\section*{Landau--Zener cross sections for harpoon reactions and ion-pair formation}

An atom M that meets an atom X can hand over an electron and form the ion pair $\mathrm{M^+ + X^-}$. We derive two cross sections for this transfer. The harpoon cross section $\sigma_1$ counts the electron jumps made while the atoms approach. The ion-pair cross section $\sigma_2$ counts the ions left after the partners have approached and separated again. At each prompt marked \textbf{Predict}, write down your own answer before you read on.

\subsection*{1. Premises and conventions}

We use SI units and write $q$ for the elementary charge, $R$ for the distance between the nuclei, $m$ for their reduced mass, $v$ for their relative speed and $b$ for the impact parameter. The collision energy in the centre-of-mass frame is $K=mv^2/2$.

\textbf{P1. Two states.} The electrons are described by two orthonormal diabatic states, which the nuclear motion does not couple through derivative terms. State 1 is covalent, $\mathrm{M+X}$, with a constant energy that we take as zero. State 2 is ionic, with the Coulomb energy of two point charges. In this basis the Hamiltonian is
\begin{equation}\label{eq:H}
H(R)=\begin{pmatrix}0&H_{12}\\ H_{12}&D(R)\end{pmatrix},\qquad
D(R)=\Delta E-\frac{q^2}{4\pi\varepsilon_0R}.
\end{equation}
Here $\Delta E>0$ is the ionisation energy of M minus the electron affinity of X. The coupling $H_{12}$ is real and positive, is constant through the region where the two energies cross, and vanishes for separated atoms. Every collision starts in state 1.

\textbf{P2. Straight paths.} The nuclei move classically along a straight line at constant speed $v$, whichever electronic state is occupied.

\textbf{P3. Isolated linear crossings.} The populations of the two states change at passages through $D=0$ and are constant elsewhere. For each passage, $D$ is replaced by its tangent as a function of time, and that linear problem is followed from infinitely early to infinitely late times. A path that does not cross $D=0$ gives no transfer.

\textbf{P4. What is counted.} The single-pass cross section $\sigma_1$ counts the pairs that are ionic just after the inward passage, whatever happens to them later. The double-pass cross section $\sigma_2$ counts the pairs that are ionic after the outward passage. For $\sigma_2$ we take $K>\Delta E$, so that separated ions are allowed by energy, we let no pair be removed between the passages, and we average uniformly over the relative phase of the routes that lead to the same final state.

\subsection*{2. Where the curves cross}

\begin{quote}
\textbf{Predict.} The ionic state costs $\Delta E$ at infinite separation and is lowered by the Coulomb attraction. If $\Delta E$ is halved, what happens to the crossing distance, and to the slope of $D$ there?
\end{quote}

Setting $D(R_c)=0$ in \eqref{eq:H} gives the crossing radius, and differentiating gives the difference $\Delta F$ between the slopes of the two diabatic curves:
\begin{equation}\label{eq:Rc}
R_c=\frac{q^2}{4\pi\varepsilon_0\,\Delta E},\qquad
\Delta F=\left.\frac{dD}{dR}\right|_{R_c}=\frac{q^2}{4\pi\varepsilon_0R_c^2}=\frac{\Delta E}{R_c}.
\end{equation}
Halving $\Delta E$ therefore doubles $R_c$ and divides $\Delta F$ by four.

The eigenvalues of \eqref{eq:H}, the adiabatic energies, are
\begin{equation}\label{eq:adiab}
V_\pm=\frac{D}{2}\pm\sqrt{\frac{D^2}{4}+H_{12}^2},
\end{equation}
so they are separated by $2H_{12}$ at $R_c$. In the lower eigenvector the ratio of the ionic to the covalent amplitude is $V_-/H_{12}$. This ratio tends to zero as $D/H_{12}\to+\infty$, and its modulus grows without bound as $D/H_{12}\to-\infty$. The lower state thus changes from covalent outside the crossing to ionic inside it. A pair that follows the lower adiabatic curve transfers its electron, and a pair that keeps its diabatic label does not.

\subsection*{3. How fast the crossing is passed}

\begin{quote}
\textbf{Predict.} Two collisions have the same speed. One is head-on, and the other has $b$ just below $R_c$. In which does $D$ sweep through zero more slowly?
\end{quote}

With time $t$ measured from closest approach, P2 gives $R=(b^2+v^2t^2)^{1/2}$ and hence $dR/dt=v^2t/R$. For $b<R_c$ the path reaches $R_c$ twice, at $t=\mp(R_c^2-b^2)^{1/2}/v$. Inserting these times, we find the same radial speed at both passages:
\begin{equation}\label{eq:u}
\left|\frac{dR}{dt}\right|_{R_c}=vu,\qquad u=\left(1-\frac{b^2}{R_c^2}\right)^{1/2}.
\end{equation}
From now on we measure $t$ from the passage under study. By the chain rule, the tangent required by P3 is
\begin{equation}\label{eq:beta}
D=\pm\beta t,\qquad \beta=\Delta F\,vu,
\end{equation}
with the plus sign on the way out and the minus sign on the way in. The grazing collision, with its small $u$, has the slower sweep.

\subsection*{4. The probability for one passage}

Take the outward passage first. The amplitudes $c_1$ and $c_2$ of the two states obey the time-dependent Schr\"odinger equation,
\begin{equation}\label{eq:tdse}
i\hbar\frac{dc_1}{dt}=H_{12}c_2,\qquad
i\hbar\frac{dc_2}{dt}=H_{12}c_1+\beta t\,c_2 .
\end{equation}

\begin{quote}
\textbf{Predict.} These equations contain $H_{12}$, $\beta$ and $\hbar$. On which dimensionless combination must the transition probability depend?
\end{quote}

Put $\tau=t\,(\beta/\hbar)^{1/2}$ and divide both equations by $(\hbar\beta)^{1/2}$:
\begin{equation}\label{eq:scaled}
i\frac{dc_1}{d\tau}=\lambda c_2,\qquad
i\frac{dc_2}{d\tau}=\lambda c_1+\tau c_2,\qquad
\lambda=\frac{H_{12}}{\sqrt{\hbar\beta}} .
\end{equation}
One parameter remains, and we write it as $\delta=\lambda^2=H_{12}^2/(\hbar\beta)$. For the inward passage the term $\tau c_2$ has the opposite sign. Taking the complex conjugate of those equations shows that the pair $(-c_1^*,c_2^*)$ obeys \eqref{eq:scaled}. The moduli are unchanged by this replacement, so both passages have the same probabilities.

\begin{quote}
\textbf{Predict.} The time enters \eqref{eq:scaled} through one linear factor. What does a Fourier transformation do to that factor, and what is the order of the differential equation that results?
\end{quote}

We look for a solution of the form
\begin{equation}\label{eq:fourier}
c_j(\tau)=\int_\Gamma C_j(w)\,e^{-iw\tau}\,dw ,
\end{equation}
where the integrand vanishes at both ends of the contour $\Gamma$ in the complex $w$ plane. The operator $i\,d/d\tau$ becomes multiplication by $w$. Since $\tau e^{-iw\tau}=i\,\partial_w e^{-iw\tau}$, an integration by parts turns multiplication by $\tau$ into $-i\,d/dw$. Equations \eqref{eq:scaled} are then satisfied if
\begin{equation}\label{eq:C}
wC_1=\lambda C_2,\qquad wC_2=\lambda C_1-i\frac{dC_2}{dw}.
\end{equation}
Eliminating $C_1$ leaves the first-order equation $dC_2/dw=i(w-\delta/w)C_2$. Up to a constant factor, its solution is
\begin{equation}\label{eq:Csol}
C_2=w^{-i\delta}e^{iw^2/2},\qquad C_1=\frac{\lambda}{w}\,C_2 .
\end{equation}
We cut the plane along the negative imaginary axis, so that $-\pi/2<\arg w<3\pi/2$. The factor $w^{-i\delta}$ then has the bounded modulus $e^{\delta\arg w}$. Let $\Gamma$ come in from infinity along $\arg w=5\pi/4$, pass above the origin and leave along $\arg w=\pi/4$. On both rays $e^{iw^2/2}=e^{-|w|^2/2}$, so the integrand vanishes at the ends as required.

To find the behaviour at large $|\tau|$, use Cauchy's theorem to move $\Gamma$ onto the straight line $w=\tau+se^{i\pi/4}$, with $s$ real. On this line
\begin{equation}\label{eq:line}
\frac{iw^2}{2}-iw\tau=-\frac{i\tau^2}{2}-\frac{s^2}{2}.
\end{equation}
At each fixed $s$ the ratio $w/\tau$ tends to 1 as $|\tau|\to\infty$. By dominated convergence, the modulus of the line's contribution to $c_2$ tends to
\begin{equation}\label{eq:gauss}
e^{\delta\arg\tau}\int_{-\infty}^{\infty}e^{-s^2/2}\,ds=\sqrt{2\pi}\,e^{\delta\arg\tau}.
\end{equation}

\begin{quote}
\textbf{Predict.} What is $\arg\tau$ before the crossing, and what is it afterwards? What ratio of final to initial population follows for state 2?
\end{quote}

For $\tau<0$ the line passes above the origin and misses the cut. Here $\arg\tau=\pi$, so $|c_2|^2\to2\pi e^{2\pi\delta}$ as $\tau\to-\infty$. The integrand of $c_1$ has the extra factor $\lambda/w$, and $|w|\ge|\tau|/\sqrt2$ on the line, so $c_1\to0$. This solution therefore starts in state 2.

For $\tau>0$ the line meets the cut at $w=-i\tau$, and the contour needs a detour up one side of the cut, round the origin and down the other side. On the cut $w=-iy$, and the exponential factors have modulus $e^{-y\tau}$. The detour thus contributes at most $2e^{3\pi\delta/2}/\tau$ to $|c_2|$, which vanishes as $\tau\to+\infty$. Since now $\arg\tau=0$, equation \eqref{eq:gauss} gives $|c_2|^2\to2\pi$.

The probability of staying in state 2 is the ratio of the two limits, $e^{-2\pi\delta}$. The evolution matrix $U$ is unitary, so its rows and columns have unit length and $|U_{11}|^2=1-|U_{21}|^2=|U_{22}|^2$. The probability of staying in state 1 is therefore the same. Inserting $\beta$ from \eqref{eq:beta}, we obtain the Landau--Zener probability that a passage leaves the diabatic state unchanged:
\begin{equation}\label{eq:LZ}
p=e^{-2\pi\delta}=e^{-g/u},\qquad
g=\frac{v_0}{v},\qquad
v_0=\frac{2\pi H_{12}^2}{\hbar\,\Delta F}.
\end{equation}
The electron jumps with probability $1-p$, which increases with stronger coupling and with slower passage.

\subsection*{5. Single pass: the harpoon cross section}

A uniform flux of collision partners crosses the ring between $b$ and $b+db$ at a rate proportional to its area $2\pi b\,db$. An outcome of probability $P(b)$ therefore has the cross section $\sigma=2\pi\int P\,b\,db$, and its rate coefficient at speed $v$ is $v\sigma$. By P3 the integral ends at $b=R_c$.

\begin{quote}
\textbf{Predict.} The probability \eqref{eq:LZ} depends on $b$ through $u$. With what weight does each value of $u$ enter the cross section?
\end{quote}

From \eqref{eq:u}, $b^2=R_c^2(1-u^2)$, so $b\,db=-R_c^2u\,du$. As $b$ runs from 0 to $R_c$, $u$ runs from 1 to 0, and
\begin{equation}\label{eq:sigma}
\sigma=\pi R_c^2\int_0^1 P\;2u\,du .
\end{equation}
The cross section is the area $\pi R_c^2$ times the mean of $P$ with the normalised weight $2u$.

The integrals that we need are the exponential integrals, whose two forms are related by $x=1/u$:
\begin{equation}\label{eq:En}
E_n(g)=\int_1^\infty\frac{e^{-gx}}{x^n}\,dx=\int_0^1u^{n-2}e^{-g/u}\,du .
\end{equation}
For $n\ge2$ and $g>0$, three properties follow from the second form, by setting the argument to zero, by differentiating under the integral sign and by using $e^{-g/u}\le e^{-g}$:
\begin{equation}\label{eq:props}
E_n(0)=\frac{1}{n-1},\qquad
\frac{dE_n}{dg}=-E_{n-1}(g),\qquad
0<E_n(g)\le\frac{e^{-g}}{n-1}.
\end{equation}
An integration by parts, with $u\,du=d(u^2/2)$, gives a fourth:
\begin{equation}\label{eq:rec}
2E_3(g)=e^{-g}-gE_2(g).
\end{equation}

By P4 the single-pass probability is $P_1=1-e^{-g/u}$. In \eqref{eq:sigma} the constant term integrates to 1 and the exponential term to $2E_3(g)$, so
\begin{equation}\label{eq:s1}
\boxed{\sigma_1=\pi R_c^2\,\bigl[1-2E_3(g)\bigr]}
\end{equation}

\begin{quote}
\textbf{Predict.} Is $\sigma_1/(\pi R_c^2)$ larger or smaller than the head-on jump probability $1-e^{-g}$? What are its limits at low and at high speed?
\end{quote}

By \eqref{eq:rec}, $\sigma_1/(\pi R_c^2)=1-e^{-g}+gE_2(g)$. This exceeds the head-on value, because off-centre paths cross more slowly. The derivative $d\sigma_1/dg=2\pi R_c^2E_2(g)$ is positive, so $\sigma_1$ falls steadily as the speed rises. For $g\to\infty$ the bound in \eqref{eq:props} gives $\sigma_1\to\pi R_c^2$, the geometric harpoon cross section, in which every path that reaches $R_c$ transfers the electron. For $g\to0$ the values $E_3(0)=1/2$ and $E_3'(0)=-1$ give $E_3(g)=1/2-g+o(g)$, and hence
\begin{equation}\label{eq:s1fast}
\sigma_1\simeq2g\,\pi R_c^2=2\pi R_c^2\,\frac{v_0}{v}\qquad(g\to0).
\end{equation}
In this limit the rate coefficient $v\sigma_1$ tends to the constant $2\pi R_c^2v_0$.

\subsection*{6. Double pass: the ion-pair cross section}

\begin{quote}
\textbf{Predict.} The pair now passes $R_c$ twice. List the routes that start covalent and end ionic. Does a jump probability close to 1 give many free ions?
\end{quote}

There are two routes. In the first, the electron jumps on the way in and the pair stays ionic on the way out, with probability $(1-p)p$. In the second, the pair stays covalent on the way in and the electron jumps on the way out, with probability $p(1-p)$. Each route has an amplitude of modulus $[p(1-p)]^{1/2}$. If their relative phase is $\phi$, the average prescribed by P4 is
\begin{equation}\label{eq:P2}
P_2=\frac{1}{2\pi}\int_0^{2\pi}p(1-p)\,\bigl|1+e^{i\phi}\bigr|^2\,d\phi=2p(1-p),
\end{equation}
because $|1+e^{i\phi}|^2=2+2\cos\phi$ and the cosine averages to zero. A jump probability close to 1 gives few ions: the electron that moves to X on the way in returns to M on the way out.

With \eqref{eq:LZ}, $P_2=2(e^{-g/u}-e^{-2g/u})$. Equation \eqref{eq:sigma} becomes
\begin{equation}\label{eq:s2int}
\sigma_2=4\pi R_c^2\int_0^1u\,\bigl(e^{-g/u}-e^{-2g/u}\bigr)\,du ,
\end{equation}
and each term is an integral of the form \eqref{eq:En} with $n=3$:
\begin{equation}\label{eq:s2}
\boxed{\sigma_2=4\pi R_c^2\,\bigl[E_3(g)-E_3(2g)\bigr]}
\end{equation}
Comparison with \eqref{eq:s1} links the two cross sections:
\begin{equation}\label{eq:link}
\sigma_2(g)=2\,\bigl[\sigma_1(2g)-\sigma_1(g)\bigr].
\end{equation}
For $g\to0$, equations \eqref{eq:link} and \eqref{eq:s1fast} give $\sigma_2\simeq4g\,\pi R_c^2$, twice the single-pass value. For $g\to\infty$, the bound in \eqref{eq:props} gives $\sigma_2\le2\pi R_c^2e^{-g}\to0$. The function \eqref{eq:s2} is positive and vanishes at both ends of the range of $g$, so it has a maximum in between.

\subsection*{7. The maximum}

\begin{quote}
\textbf{Predict.} The probability $2p(1-p)$ peaks at $p=1/2$, where it equals $1/2$. A head-on path reaches this peak at $g=\ln2$. Does $\sigma_2$ peak at a smaller or a larger $g$, and does it reach $\pi R_c^2/2$?
\end{quote}

Differentiating \eqref{eq:s2} with the help of \eqref{eq:props} gives
\begin{equation}\label{eq:f}
\frac{d\sigma_2}{dg}=4\pi R_c^2\,g\,f(g),\qquad
f(g)=\frac{2E_2(2g)-E_2(g)}{g}.
\end{equation}
The substitution $y=g/u$ in \eqref{eq:En} shows that $E_2(g)=g\int_g^\infty e^{-y}y^{-2}\,dy$. Therefore
\begin{equation}\label{eq:fint}
f(g)=4\int_{2g}^\infty\frac{e^{-y}}{y^2}\,dy-\int_g^\infty\frac{e^{-y}}{y^2}\,dy,\qquad
\frac{df}{dg}=\frac{e^{-g}\,(1-2e^{-g})}{g^2}.
\end{equation}
As $g\to0$ the numerator of $f$ in \eqref{eq:f} tends to 1, so $f\to+\infty$. By \eqref{eq:fint}, $f$ decreases until $g=\ln2$ and then increases towards its limit of zero at infinity. It is thus negative for all $g\ge\ln2$ and has a single zero $g_*$, which lies below $\ln2$. This zero locates the maximum of $\sigma_2$, and solving for it numerically gives
\begin{equation}\label{eq:gstar}
E_2(g_*)=2E_2(2g_*),\qquad g_*=0.424.
\end{equation}
The shift below $\ln2$ reflects the off-centre paths, whose exponent $g/u$ is larger than $g$.

To find the height, apply \eqref{eq:rec} to both terms of \eqref{eq:s2}:
\begin{equation}\label{eq:s2rec}
\frac{\sigma_2}{\pi R_c^2}=2\bigl(e^{-g}-e^{-2g}\bigr)+2g\,\bigl[2E_2(2g)-E_2(g)\bigr].
\end{equation}
The square bracket vanishes at $g_*$, which leaves
\begin{equation}\label{eq:smax}
\boxed{\sigma_2^{\max}=2e^{-g_*}\bigl(1-e^{-g_*}\bigr)\,\pi R_c^2=0.452\,\pi R_c^2}
\end{equation}
This is less than $\pi R_c^2/2$, since paths with different impact parameters cannot all have $p=1/2$ at one speed.

\begin{quote}
\textbf{Predict.} If $H_{12}$ is doubled at fixed $\Delta E$, what happens to the height of the maximum and to the collision energy at which it occurs?
\end{quote}

The height \eqref{eq:smax} is fixed by $R_c$ and does not change. By \eqref{eq:LZ}, the position is
\begin{equation}\label{eq:vstar}
v_*=\frac{v_0}{g_*}=\frac{2\pi H_{12}^2}{g_*\hbar\,\Delta F},\qquad K_*=\tfrac12mv_*^2 ,
\end{equation}
so doubling the coupling multiplies $v_*$ by 4 and $K_*$ by 16.

The results \eqref{eq:s1} and \eqref{eq:s2} hold under P1 to P4: two states with a flat covalent curve and a Coulombic ionic curve, straight paths at constant speed, isolated linear crossings and, for $\sigma_2$, a uniform phase average with $K>\Delta E$. The maximum lies within this range of energies when $K_*>\Delta E$.

\subsection*{8. Numerical illustration: a model of $\mathrm{Na+I\to Na^++I^-}$}

Take masses of 23 amu for Na and 127 amu for I, which give $m=19.5$ amu. For the electronic states we assume the round model parameters $\Delta E=2.0$ eV and $H_{12}=0.05$ eV. The numbers below are results of this model.

Equation \eqref{eq:Rc} gives $R_c=7.20$~\AA\ and $\Delta F=0.278$~eV/\AA. The geometric cross section is $\pi R_c^2=162.9$~\AA$^2$, and the speed scale in \eqref{eq:LZ} is $v_0=8.59$ km/s. By \eqref{eq:smax} and \eqref{eq:vstar}, the ion-pair cross section reaches $\sigma_2^{\max}=73.7$~\AA$^2$ at $v_*=20.2$ km/s. The corresponding energy is $K_*=41.4$ eV, which is 20.7 times $\Delta E$ and so satisfies the energy condition in P4.

\begin{quote}
\textbf{Predict.} Start at $K=10$ eV and quadruple the energy three times. How does $g$ change at each step? Which cross section falls throughout, and which rises first?
\end{quote}

Since $K$ is proportional to $v^2$, each step doubles $v$ and halves $g$. Equations \eqref{eq:s1} and \eqref{eq:s2} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$K$ (eV) & $v$ (km/s) & $g$ & $\sigma_1$ (\AA$^2$) & $\sigma_2$ (\AA$^2$)\\
\hline
10 & 9.95 & 0.863 & 119.8 & 58.5 \\
40 & 19.9 & 0.432 & 82.9 & 73.7 \\
160 & 39.8 & 0.216 & 51.1 & 63.6 \\
640 & 79.6 & 0.108 & 29.1 & 44.0 \\
\hline
\end{tabular}
\end{center}

The harpoon cross section falls from row to row. The ion-pair cross section rises to its largest tabulated value in the second row, where $g$ is closest to $g_*$, and then falls. Because $g$ is halved at each step, \eqref{eq:link} makes each $\sigma_2$ after the first equal to twice the drop in $\sigma_1$ from the row above, up to rounding. The ratio $\sigma_2/\sigma_1$ grows from 0.488 in the first row to 1.51 in the last, on its way to the high-speed limit, in which $\sigma_2$ is twice $\sigma_1$.

The cross sections $\sigma_1$ and $\sigma_2$ of this model are plotted against the collision energy $K$ on a logarithmic axis, with $\Delta E=2.0$ eV and $H_{12}=0.05$ eV held fixed. At low energy $\sigma_1$ is close to the geometric value $\pi R_c^2$ while $\sigma_2$ is small, because most electrons that jump on the way in return on the way out. As the energy rises, $\sigma_1$ falls steadily, whereas $\sigma_2$ passes through a broad maximum of 73.7~\AA$^2$ at $K_*=41.4$ eV and then crosses above $\sigma_1$ as both decline.

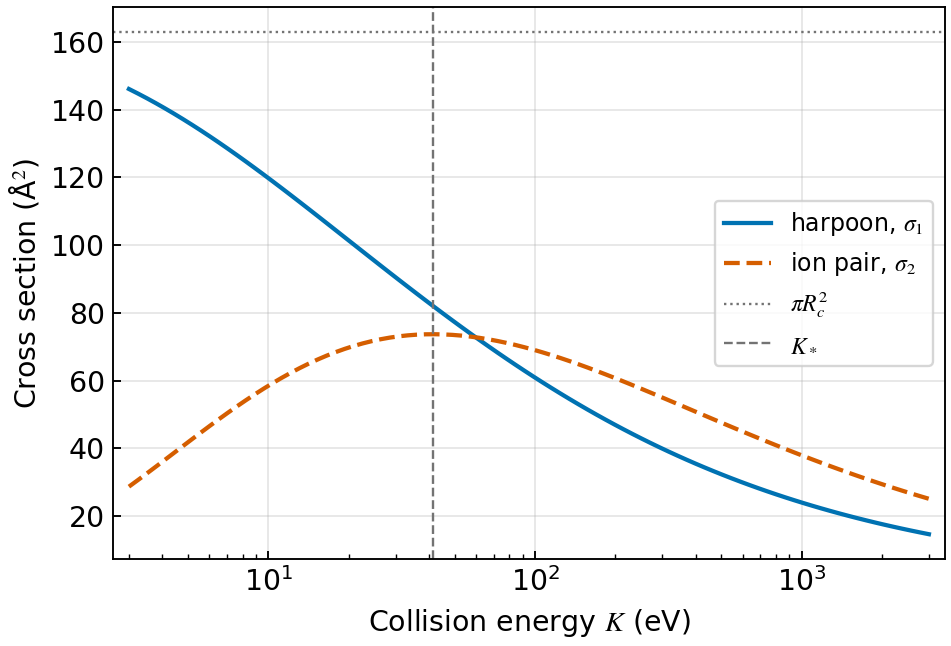

